## Worst-case distance of a ring-oscillator period: scaling and limits

**Lecturer:** Let $p=(V_n,|V_p|)$ hold the NMOS threshold and the magnitude of the PMOS threshold. They are jointly Gaussian with mean $m$, standard deviations $\sigma_n,\sigma_p$ and correlation $\rho$, where $|\rho|<1$, so the covariance $C$ is positive definite. The period is linear, $f=f_0+g^T(p-m)$ with $g_n,g_p>0$, and must stay below $U$. Put $M=U-f_0>0$ and $s^2=g^TCg$.

**Student:** Many points lie on the boundary $f=U$. Why single out one?

**Lecturer:** The density is highest where $d^2=x^TC^{-1}x$ is smallest, with $x=p-m$. On the boundary, Cauchy–Schwarz gives

$$M=(C^{1/2}g)^T(C^{-1/2}x)\le s\,d .$$

Equality requires $C^{-1/2}x\propto C^{1/2}g$, hence

$$x^*=\frac{M\,Cg}{g^TCg},\qquad \beta=\frac{M}{s}.$$

Since $f$ is Gaussian with mean $f_0$ and standard deviation $s$, the yield is $Y=\Phi(\beta)$, with $\Phi$ the standard normal distribution function.

### Dimensionless groups

**Student:** That leaves six quantities: $M,g_n,g_p,\sigma_n,\sigma_p,\rho$.

**Lecturer:** The unit of time and a separate voltage unit for each threshold can be chosen freely. Three scalings leave three groups. With $a=g_n\sigma_n$ and $b=g_p\sigma_p$, both times,

$$\mu=\frac Ma,\quad r=\frac ba,\quad \rho;\qquad \beta=\frac{\mu}{\sqrt{1+2\rho r+r^2}} .$$

In units of their standard deviations, the shifts at the worst-case point are

$$z_n=\frac{\mu(1+\rho r)}{1+2\rho r+r^2},\qquad z_p=\frac{\mu(r+\rho)}{1+2\rho r+r^2}.$$

### Sensitivity ratio $r$

**Student:** If the period barely depends on the PMOS device, shouldn't its threshold stay at its mean?

**Lecturer:** Expand for small $r$:

$$\beta=\mu\left[1-\rho r+\tfrac12(3\rho^2-1)r^2+\dots\right],\quad z_p=\mu\left[\rho+(1-2\rho^2)r+\dots\right].$$

At $r=0$ correlation still moves it by $\mu\rho$ standard deviations. For large $r$, exchanging the devices gives $\beta=(M/b)(1-\rho/r+\dots)$. The leading forms $M/a$ and $M/b$ cross at $r=1$.

**Student:** Must a second source of variation at least lower $\beta$?

**Lecturer:** No. Write $s^2=a^2[(r+\rho)^2+1-\rho^2]$. For $\rho<0$ and fixed $\mu$, $\beta$ rises until $r=-\rho$, then falls. There $z_p$ changes sign: for $r<-\rho$, the worst-case PMOS threshold magnitude lies below its mean.

### Correlation $\rho$

**Student:** Which limits matter for the correlation?

**Lecturer:** Expand the square root about three values. For weak correlation,

$$\beta=\frac{\mu}{\sqrt{1+r^2}}\left(1-\frac{\rho r}{1+r^2}+\dots\right).$$

Near $\rho=1$, with $\epsilon=1-\rho$,

$$\beta=\frac{\mu}{1+r}\left(1+\frac{\epsilon r}{(1+r)^2}+\dots\right).$$

Near $\rho=-1$, with $\delta=1+\rho$ and $r\ne1$,

$$\beta=\frac{\mu}{\sqrt{2r(\delta+\delta_c)}},\qquad \delta_c=\frac{(1-r)^2}{2r}.$$

For $\delta\ll\delta_c$, $\beta$ tends to $\mu/|1-r|$ with leading correction factor $1-\delta/(2\delta_c)$. For $\delta\gg\delta_c$ it follows $\mu/\sqrt{2r\delta}$ with factor $1-\delta_c/(2\delta)$. The crossover is $\delta=\delta_c$.

### Margin

**Student:** And the yield itself?

**Lecturer:** Let $\varphi$ be the standard normal density. Integrating its Taylor series from zero gives, for small $\beta$,

$$Y=\frac12+\frac{\beta}{\sqrt{2\pi}}\left(1-\frac{\beta^2}{6}+\dots\right).$$

For large $\beta$, integrate $\varphi=(1/t)(t\varphi)$ by parts twice:

$$1-Y=\frac{\varphi(\beta)}{\beta}\left(1-\frac1{\beta^2}+\dots\right).$$

The relative corrections $\beta^2/6$ and $1/\beta^2$ are equal in size at $\beta=6^{1/4}$, or 1.57. I take that as the crossover.

**Student:** What if both standard deviations grow by a factor $\lambda$?

**Lecturer:** Then $x^*$ stays put and $\beta\to\beta/\lambda$. At $\lambda=1$,

$$\frac{d\ln(1-Y)}{d\ln\lambda}=\frac{\beta\varphi(\beta)}{1-Y}=\beta^2+1+O(\beta^{-2}).$$

### Numbers

**Lecturer:** Take a limit of 230 ps and these assumed model parameters: $f_0$ = 200 ps, $g_n$ = 300 ps/V, $g_p$ = 180 ps/V, $\sigma_n$ = 20 mV, $\sigma_p$ = 25 mV, $\rho$ = 0.5, and mean threshold magnitudes of 0.35 V (NMOS) and 0.38 V (PMOS).

| Quantity | Value |
|---|---|
| $\mu$ | 5 |
| $r$ | 0.750 |
| $s$ | 9.12 ps |
| $\beta$ | 3.29 |
| Worst-case NMOS threshold | 0.409 V |
| Worst-case PMOS threshold magnitude | 0.448 V |
| Yield | 99.950 % |
| $1-Y$ | 5.05 × 10⁻⁴ |
| Leading tail term | 5.45 × 10⁻⁴ |
| Tail with correction | 4.95 × 10⁻⁴ |
| $d\ln(1-Y)/d\ln\lambda$ | 11.7 |

**Student:** So we are on the tail side of the margin crossover. Where are the correlation crossovers?

**Lecturer:** The PMOS shift changes sign at $\rho=-r$, or −0.750; $\delta=\delta_c$ falls at $\rho$ = −0.958. Between them, at an assumed $\rho$ of −0.9, the model gives $\beta$ = 10.8 and a PMOS shift of −88.2 mV. The NMOS shift of 153 mV then carries the period to its limit despite the lower PMOS threshold magnitude.

The two limiting forms for strong negative correlation cross at $\delta=\delta_c$, here 0.0417, where the full $\beta$ lies below both by a factor $\sqrt2$. The plot shows $\beta$ against $\delta=1+\rho$ with $\mu$ = 5 and $r$ = 0.750 held fixed. To the left of the crossover $\beta$ levels off at $\mu/|1-r|$, and to the right it approaches $\mu/\sqrt{2r\delta}$.

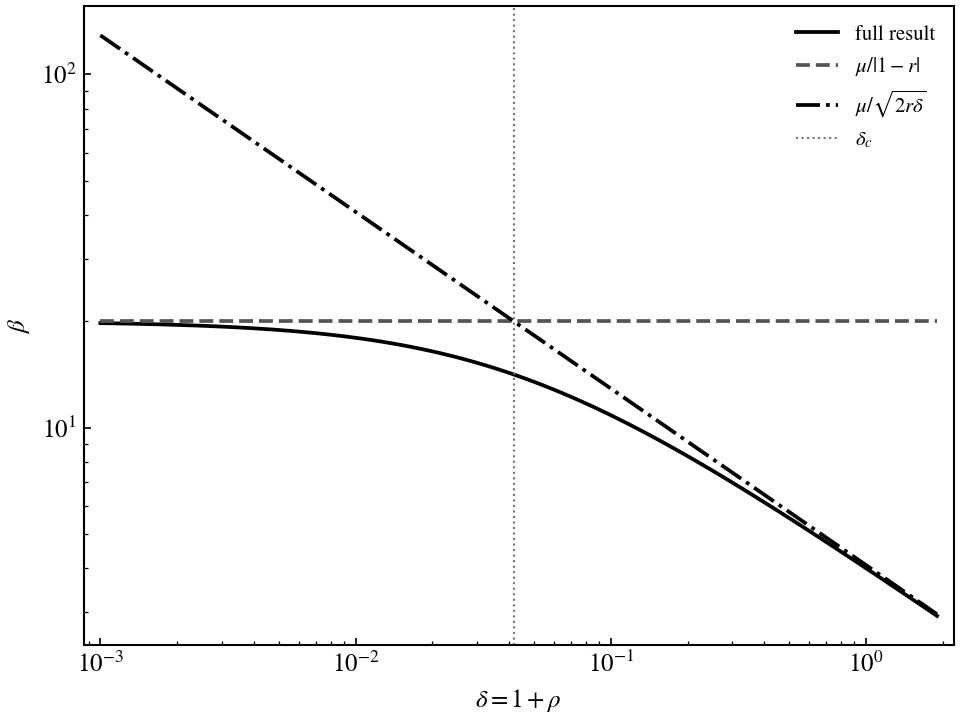

